Dear colleague,

The Coulomb repulsion of electrons in two real, orthonormal, mirror-image orbitals reduces to five operators with four coefficients. I derive this for you in a chain of problems, the last of which evaluates the coefficients for H₂.

The electrons are nonrelativistic and restricted to two real orthonormal orbitals $\phi_1,\phi_2$, the same for both spins. The operator $c^\dagger_{p\sigma}$ creates an electron of spin $\sigma$ in $\phi_p$, with $\{c_{p\sigma},c^\dagger_{q\tau}\}=\delta_{pq}\delta_{\sigma\tau}$ and $\{c_{p\sigma},c_{q\tau}\}=0$. I write $\bar\sigma$ for the opposite spin, $n_{p\sigma}=c^\dagger_{p\sigma}c_{p\sigma}$ and $n_p=n_{p\uparrow}+n_{p\downarrow}$. The spin $\mathbf S_p$, in units of $\hbar$, has $S_p^z=(n_{p\uparrow}-n_{p\downarrow})/2$, $S_p^+=c^\dagger_{p\uparrow}c_{p\downarrow}$ and $S_p^-=(S_p^+)^\dagger$. For two real densities $f,g$ define

$$(f|g)=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

and abbreviate $(pq|rs)=(\phi_p\phi_q|\phi_r\phi_s)$. The Coulomb operator is then

$$H_C=\frac12\sum_{pqrs}\sum_{\sigma\tau}(pq|rs)\,c^\dagger_{p\sigma}c^\dagger_{r\tau}c_{s\tau}c_{q\sigma}.\tag{1}$$

### Problem 1. Sorting the integrals

*Group the sixteen integrals in (1) into classes of equal value. What changes if a reflection exchanges $\phi_1$ and $\phi_2$?*

**Solution.** Real orbitals give three product densities, $\phi_1^2$, $\phi_2^2$ and $\phi_1\phi_2$. Since $(f|g)=(g|f)$, these form six classes:

- $U_1=(11|11)$;
- $U_2=(22|22)$;
- $V=(11|22)=(22|11)$;
- $X_1=(11|12)=(11|21)=(12|11)=(21|11)$;
- $X_2=(22|12)=(22|21)=(12|22)=(21|22)$;
- $J=(12|21)=(21|12)=(12|12)=(21|21)$.

The count is $1+1+2+4+4+4=16$. A reflection preserves distances, so for mirror-image orbitals $U_1=U_2\equiv U$ and $X_1=X_2\equiv X$. I assume this symmetry wherever $U$ and $X$ carry no index.

### Problem 2. Signs and bounds

*Show that $J\ge0$ and $U\ge V$, and bound $X$.*

**Solution.** Introduce $\rho_\pm=(\phi_1^2\pm\phi_2^2)/2$ and $w=\phi_1\phi_2$. Expanding the brackets gives

$$(\rho_\pm|\rho_\pm)=\frac{U\pm V}{2},\qquad(\rho_+|w)=X,\qquad(w|w)=J.\tag{2}$$

The Fourier transform of $1/r$ is $4\pi/k^2$. With $\tilde f(\mathbf k)=\int f\,\mathrm e^{-i\mathbf k\cdot\mathbf r}d^3r$, therefore,

$$(f|f)=\frac{e^2}{\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\,\frac{|\tilde f(\mathbf k)|^2}{k^2}\ge0.$$

Taking $f=w$ gives $J\ge0$, and taking $f=\rho_-$ gives $U\ge V$. The Cauchy–Schwarz inequality for this positive form gives $X^2\le J(U+V)/2$. Replacing $\phi_2$ by $-\phi_2$ would reverse $X$; my convention is that the reflection carries $\phi_1$ into $+\phi_2$.

### Problem 3. The terms with U, V and X

*Reduce these parts of (1) to number operators and the bond operator $B_\sigma=c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}$.*

**Solution.** Interchanging $(p,q,\sigma)$ with $(r,s,\tau)$ in the operator string of (1) takes two anticommutations and leaves it unchanged. After the spin sum, the terms with $(pq|rs)$ and $(rs|pq)$ are thus equal, and when they are distinct terms their sum cancels the factor $1/2$.

For $U_p$ all orbital indices agree. The string vanishes for $\tau=\sigma$, because $(c^\dagger_{p\sigma})^2=0$, leaving

$$\frac{U_p}{2}\sum_\sigma c^\dagger_{p\sigma}c^\dagger_{p\bar\sigma}c_{p\bar\sigma}c_{p\sigma}=U_p\,n_{p\uparrow}n_{p\downarrow}.$$

For $V$, moving the last operator two places to the left costs no sign:

$$V\sum_{\sigma\tau}c^\dagger_{1\sigma}c^\dagger_{2\tau}c_{2\tau}c_{1\sigma}=V\,n_1n_2.$$

The four terms with $X_1$ combine into $X_1\sum_{\sigma\tau}c^\dagger_{1\tau}B_\sigma c_{1\tau}$. For $\tau=\sigma$, each half of $B_\sigma$ puts two identical operators side by side and gives zero. For $\tau=\bar\sigma$, the operator $c_{1\tau}$ commutes with $B_\sigma$. The same steps apply to $X_2$, and together they yield

$$\sum_\sigma\left(X_1n_{1\bar\sigma}+X_2n_{2\bar\sigma}\right)B_\sigma.$$

You can read this as hopping whose amplitude depends on the occupation by the opposite spin.

### Problem 4. The terms with J, and the whole operator

*Show that the class $J$ contains two different operators, and assemble $H_C$.*

**Solution.** The integrals $(12|21)$ and $(21|12)$ give the exchange term

$$J\sum_{\sigma\tau}c^\dagger_{1\sigma}c^\dagger_{2\tau}c_{1\tau}c_{2\sigma}=-J\sum_{\sigma\tau}\left(c^\dagger_{1\sigma}c_{1\tau}\right)\left(c^\dagger_{2\tau}c_{2\sigma}\right),$$

where one anticommutation supplies the minus sign. In the sum on the right, equal spins contribute

$$n_{1\uparrow}n_{2\uparrow}+n_{1\downarrow}n_{2\downarrow}=2S_1^zS_2^z+\tfrac12n_1n_2,$$

and opposite spins contribute $S_1^+S_2^-+S_1^-S_2^+=2(S_1^xS_2^x+S_1^yS_2^y)$. Exchange is therefore $-2J(\mathbf S_1\cdot\mathbf S_2+n_1n_2/4)$.

The integral $(12|12)$ gives

$$\frac J2\sum_\sigma c^\dagger_{1\sigma}c^\dagger_{1\bar\sigma}c_{2\bar\sigma}c_{2\sigma}=J\,c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}c_{2\downarrow}c_{2\uparrow},$$

and $(21|21)$ gives its Hermitian conjugate (h.c.). This term moves a pair of electrons from one orbital to the other. It shares its coefficient with exchange because the orbitals are real. For mirror-image orbitals the sum of all parts is

$$\begin{aligned}H_C={}&U\sum_p n_{p\uparrow}n_{p\downarrow}+V\,n_1n_2+X\sum_\sigma(n_{1\bar\sigma}+n_{2\bar\sigma})B_\sigma\\&-2J\left(\mathbf S_1\cdot\mathbf S_2+\tfrac14n_1n_2\right)+J\left(c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}c_{2\downarrow}c_{2\uparrow}+\text{h.c.}\right).\end{aligned}\tag{3}$$

All sixteen integrals are included, so (3) equals (1) for every electron number from 0 to 4. Without the reflection symmetry, you keep $U_p$ and $X_p$ separate as in Problem 3.

### Problem 5. The two-electron levels

*Add the one-electron part $H_1=\epsilon(n_1+n_2)-t\sum_\sigma B_\sigma$, with orbital energy $\epsilon$ and hopping amplitude $t$. Find the levels of two electrons.*

**Solution.** The Hamiltonian commutes with the total spin, so every two-electron multiplet has a member with one electron of each spin. In that sector $n_{1\bar\sigma}+n_{2\bar\sigma}=1$, and the $X$ term replaces $t$ by $t-X$. With $|0\rangle$ the vacuum, take the covalent singlet $C$ (upper sign), the triplet member $T$ (lower sign) and two ionic singlets $D_\pm$:

$$|C\rangle,|T\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}}{\sqrt2}|0\rangle,\qquad|D_\pm\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}}{\sqrt2}|0\rangle.$$

Since $\mathbf S_1\cdot\mathbf S_2$ is $-3/4$ on $C$ and $1/4$ on $T$, exchange gives $+J$ and $-J$ respectively; it annihilates $D_\pm$. Pair hopping gives $\pm J$ on $D_\pm$ and annihilates $C$ and $T$. The operator $\sum_\sigma B_\sigma$ sends $C$ to $2D_+$ and $D_+$ to $2C$, and annihilates $T$ and $D_-$.

Hence $T$ and $D_-$ are eigenstates, with $E_T=2\epsilon+V-J$ and $E_D=2\epsilon+U-J$. In the basis $C,D_+$ the Hamiltonian is

$$2\epsilon+\begin{pmatrix}V+J&-2(t-X)\\-2(t-X)&U+J\end{pmatrix},$$

with eigenvalues

$$E_\pm=2\epsilon+J+\frac{U+V}{2}\pm\sqrt{\frac{(U-V)^2}{4}+4(t-X)^2}.$$

The singlet–triplet gap $\Delta=E_T-E_-$ is

$$\Delta=\sqrt{\frac{(U-V)^2}{4}+4(t-X)^2}-\frac{U-V}{2}-2J.\tag{4}$$

### Problem 6. Löwdin orthogonalisation

*Let $a,b$ be real, normalised mirror-image orbitals with overlap $S=\int ab\,d^3r$, $0<S<1$. Express the coefficients of (3) through $U_0=(a^2|a^2)$, $V_0=(a^2|b^2)$, $X_0=(a^2|ab)$ and $J_0=(ab|ab)$.*

**Solution.** Löwdin's orbitals result from applying the inverse square root of the overlap matrix, whose eigenvalues are $1\pm S$:

$$\phi_1=A_+a+A_-b,\qquad\phi_2=A_-a+A_+b,\qquad A_\pm=\frac12\left[\frac1{\sqrt{1+S}}\pm\frac1{\sqrt{1-S}}\right].$$

They are real, orthonormal mirror images, so (3) applies. Put $\lambda=1-S^2$. Then $A_+^2+A_-^2=1/\lambda$, $2A_+A_-=-S/\lambda$ and $A_+^2-A_-^2=1/\sqrt\lambda$. With $m=(a^2+b^2)/2$ the densities become

$$\rho_+=\frac{m-S\,ab}{\lambda},\qquad\rho_-=\frac{a^2-b^2}{2\sqrt\lambda},\qquad w=\frac{ab-S\,m}{\lambda}.$$

The subtraction in $w$ removes the whole integral $S$ of the density $ab$, as orthogonality requires. Insert these into (2), using $(m|ab)=X_0$ and $(m|m)=(U_0+V_0)/2\equiv M$:

$$\begin{aligned}\frac{U+V}{2}&=\frac{M-2SX_0+S^2J_0}{\lambda^2},&\qquad U-V&=\frac{U_0-V_0}{\lambda},\\X&=\frac{(1+S^2)X_0-S(M+J_0)}{\lambda^2},&J&=\frac{J_0-2SX_0+S^2M}{\lambda^2}.\end{aligned}\tag{5}$$

### Problem 7. The integrals for two 1s orbitals

*Fix two protons a distance $R$ apart, and measure lengths in Bohr radii $a_0$ and energies in hartrees. Assume the orbitals of the free atom, $a=\mathrm e^{-r_a}/\sqrt\pi$ and $b=\mathrm e^{-r_b}/\sqrt\pi$, where $r_a,r_b$ are the distances from the protons. Find the inputs of (4) and (5).*

**Solution.** By Gauss's law, the Coulomb potential of the density $a^2$ is

$$\Phi(r_a)=\frac1{r_a}-\mathrm e^{-2r_a}\left(1+\frac1{r_a}\right).$$

Use the coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R\in[-1,1]$ with the azimuth $\varphi$. The volume element is $(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. Integrating $ab$, $a^2\Phi$, $b^2\Phi$ and $ab\,\Phi$ gives, in turn,

$$S=\mathrm e^{-R}\left(1+R+\frac{R^2}{3}\right),\qquad U_0=\frac58,$$

$$V_0=\frac1R-\mathrm e^{-2R}\left(\frac1R+\frac{11}{8}+\frac{3R}{4}+\frac{R^2}{6}\right),$$

$$X_0=\mathrm e^{-R}\left(R+\frac18+\frac5{16R}\right)-\mathrm e^{-3R}\left(\frac18+\frac5{16R}\right).$$

For $J_0$ the density is $ab=\mathrm e^{-R\xi}/\pi$. Neumann's expansion of $1/|\mathbf r-\mathbf r'|$, averaged over the azimuth, is

$$\frac2R\sum_{l=0}^\infty(2l+1)P_l(\xi_<)Q_l(\xi_>)P_l(\eta)P_l(\eta'),$$

where $P_l,Q_l$ are Legendre functions and $\xi_<,\xi_>$ are the smaller and larger of $\xi,\xi'$. The $\eta$ integral of $(\xi^2-\eta^2)P_l(\eta)$ is $\tfrac43P_2(\xi)$ for $l=0$, $-\tfrac4{15}$ for $l=2$, and zero otherwise. With $Q_0=\tfrac12\ln[(\xi+1)/(\xi-1)]$ and $Q_2=P_2Q_0-3\xi/2$, the two surviving terms combine into

$$J_0=\frac{2R^5}{15}\int_1^\infty d\xi\,\mathrm e^{-R\xi}\left[(3\xi^2-1)\ln\frac{\xi+1}{\xi-1}-\xi\right]\int_1^\xi dy\,P_2(y)\,\mathrm e^{-Ry}.$$

The inner integral is elementary, and I evaluate the outer one numerically.

The one-electron Hamiltonian is $h=-\tfrac12\nabla^2-1/r_a-1/r_b$. The orbital $a$ is an eigenfunction of its first two terms with eigenvalue $-1/2$. Thus $h_{aa}=-\tfrac12-\Phi(R)$ and $h_{ab}=-S/2-K$, where $K=\int(ab/r_b)\,d^3r=(1+R)\mathrm e^{-R}$. In the Löwdin orbitals, $\epsilon=h_{11}$ and $t=-h_{12}$ become

$$\epsilon=-\frac12-\frac{\Phi(R)-SK}{\lambda},\qquad t=\frac{K-S\,\Phi(R)}{\lambda}.$$

### Problem 8. The hydrogen molecule

*Evaluate the coefficients of (3) for H₂ at $R$ = 1.4 $a_0$ and $R$ = 4.0 $a_0$. How much do $X$ and $J$ contribute to the singlet–triplet gap?*

**Solution.** The numbers belong to the model of Problem 7, with fixed protons and one assumed 1s orbital on each. The overlaps are 0.753 at the shorter distance and 0.189 at the longer. The atomic integrals $U_0,V_0,X_0,J_0$ and their Löwdin counterparts from (5) are, in eV:

| Integral | Atomic, 1.4 $a_0$ | Löwdin, 1.4 $a_0$ | Atomic, 4.0 $a_0$ | Löwdin, 4.0 $a_0$ |
|---|---|---|---|---|
| $U$ | 17.0 | 19.2 | 17.0 | 17.3 |
| $V$ | 13.7 | 11.6 | 6.74 | 6.61 |
| $X$ | 11.6 | −0.138 | 2.09 | −0.169 |
| $J$ | 8.80 | 0.269 | 0.425 | 0.0619 |

At both distances orthogonalisation raises $U$, lowers $V$, reverses the sign of $X$ and reduces $J$. The Löwdin values satisfy the three inequalities of Problem 2.

The next table gives $t$ and the gap (4), in eV. In its last two rows one coefficient is set to zero while the others are held fixed.

| Quantity | 1.4 $a_0$ | 4.0 $a_0$ |
|---|---|---|
| $t$ | 8.33 | 1.25 |
| $\Delta$ | 13.0 | 0.587 |
| $\Delta$ with $X=0$ | 12.7 | 0.435 |
| $\Delta$ with $J=0$ | 13.5 | 0.711 |

The gap is positive, so the singlet lies below the triplet at both distances. Because $t>0$ and $X<0$, the occupation-dependent hopping increases $|t-X|$ and widens the gap, while exchange and pair hopping together narrow it by $2J$. At 4.0 $a_0$ both $|X|$ and $J$ are less than a fiftieth of $U$, yet if you drop $X$ the gap falls by 26 percent, and if you drop $J$ it rises by 21 percent.

The singlet–triplet gap $\Delta$ of (4) is plotted against $R$ on a logarithmic scale, for the same 1s orbitals, with all coefficients kept and with either $X$ or $J$ set to zero; vertical lines mark the two distances of the tables. Near 1.4 $a_0$ the three curves almost coincide. As the protons separate, the gap falls steeply and the curves spread apart, so the relative error you make by dropping $X$ or $J$ grows.

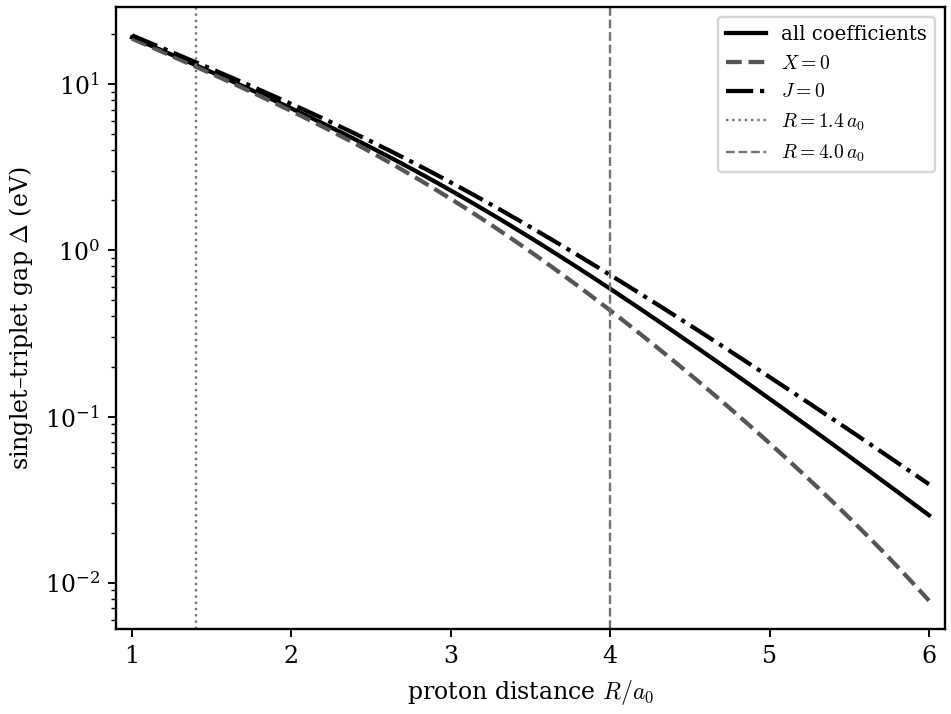

